Appendix. Exponential smearing of a dopant profile in a one-store model of regrowth

General statement. A planar front regrows an amorphous layer of thickness L. The coordinate x runs from the starting position of the front to the surface at x = L. Solute neither diffuses in the two phases nor evaporates. The front carries a dose Q per unit area in a well-mixed layer of width d, initially empty and counted as a sheet at x. It takes in the amorphous concentration C_a and leaves the crystal concentration C_c = kQ/d, with constant k and d. Conservation gives dQ/dx = C_a − kQ/d. With λ = d/k, the solution is

C_c(x) = (1/λ) ∫₀ˣ C_a(y) exp[−(x − y)/λ] dy,  (1)

and the dose Q(L) = λC_c(L) is left at the surface.

One-store model. Divide the amorphous layer into N slabs of thickness a, slab n holding the dose s_n. In step n a single store, the front, absorbs s_n. The slab then crystallises with k times the resulting store concentration, (Q_(n−1) + s_n)/d. With p = ka/d, 0 < p < 1 and q = 1 − p, the dose c_n left in the slab and the dose Q_n carried on are

c_n = p(Q_(n−1) + s_n),  Q_n = q(Q_(n−1) + s_n).

Their sum is Q_(n−1) + s_n, so each step conserves solute. Iteration from Q_0 = 0 gives

c_n = p Σ(m = 1…n) s_m q^(n−m),  Q_N = Σ(m = 1…N) s_m q^(N−m+1).  (2)

Each doped slab thus leaves a tail pointing toward the surface, proportional to q^(n−m) = exp[−(n − m)a/Λ], with Λ = −a/ln q.

Comparison. In (1), replace λ by Λ and place s_m as a sheet just inside the start of its slab, at y = (m − 1)a. Integration over slab n ≥ m gives

s_m[q^(n−m) − q^(n−m+1)] = p s_m q^(n−m),

and s_m q^(N−m+1) reaches the surface. These are the terms of (2), so the model reproduces the exponential kernel exactly, with decay length Λ. From p < −ln q < p/q follows

λ − a < Λ < λ,

and Λ tends to λ as a → 0 at fixed k and d.

Box profile. Let C_a = C₀ for 0 < x < w = Wa, with integer W ≤ N, and zero beyond. Then s_m = C₀a for m ≤ W, and the geometric sums give

c_n/(aC₀) = 1 − q^n for n ≤ W,
c_n/(aC₀) = (1 − q^W) q^(n−W) for n ≥ W.

Equation (1) gives the same expressions for C_c/C₀, with q^n replaced by exp(−x/λ) and q^W by exp(−w/λ). The fractions of the dose left at the surface are

f_slab = q(1 − q^W) q^(N−W)/(pW),
f_cont = (λ/w)[1 − exp(−w/λ)] exp[−(L − w)/λ].

Numbers. As a model of indium in silicon regrown at 550 °C, assume k = 0.05, d = 0.5 nm and a = 0.25 nm; the results belong to this model. Then p = 0.0250, λ = 10 nm and Λ = 9.87 nm. For L = 40 nm, w = 20 nm and C₀ = 10¹⁹ cm⁻³ the profiles are:

x = na (nm) | c_n/(aC₀) | C_c/C₀
10 | 0.637 | 0.632
20 | 0.868 | 0.865
30 | 0.315 | 0.318
40 | 0.115 | 0.117

Of the initial dose C₀w = 2.00 × 10¹³ cm⁻², the slab model leaves 1.12 × 10¹² cm⁻² at the surface (f_slab = 0.0558). The continuum statement leaves the larger dose 1.17 × 10¹² cm⁻² (f_cont = 0.0585).

A peak at the end of the initial box, x = w = 20 nm, separates the rise toward C₀ from the exponential tail in each of the plotted profiles, C_c/C₀ for the continuum and c_n/(aC₀) for the slabs, the latter drawn as continuous curves through x = na. With λ = 10 nm held fixed, slabs of a = 0.25 nm almost reproduce the continuum. Thicker slabs, a = 2.5 nm, give a higher peak and a steeper tail, because their decay length is only Λ = 8.69 nm.

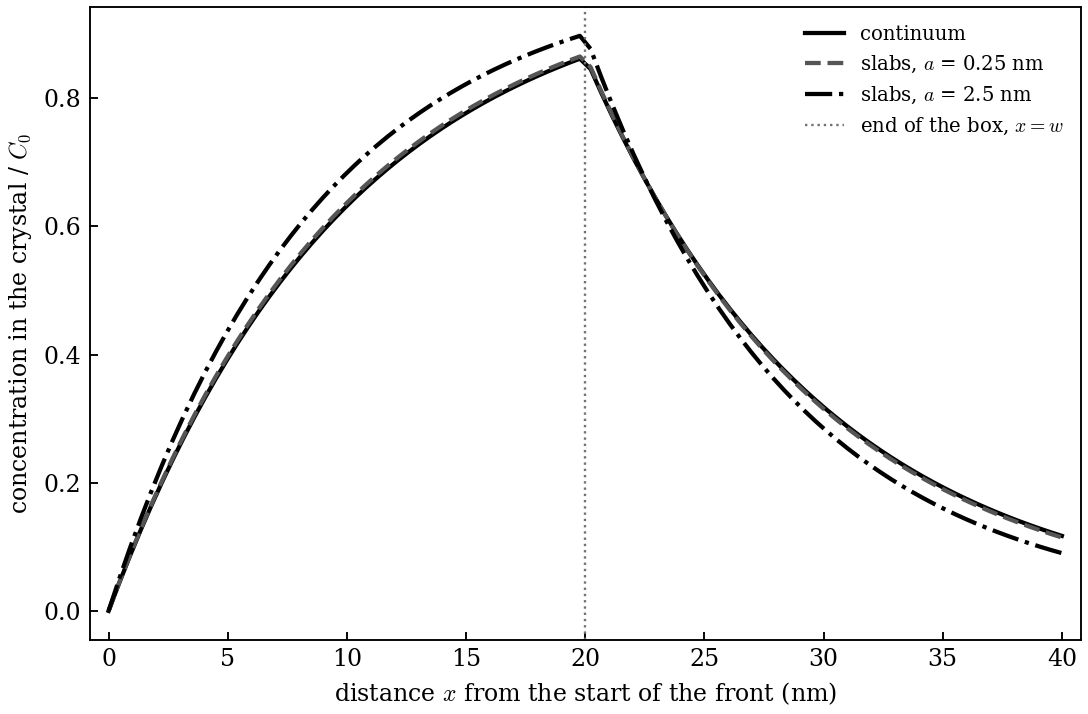

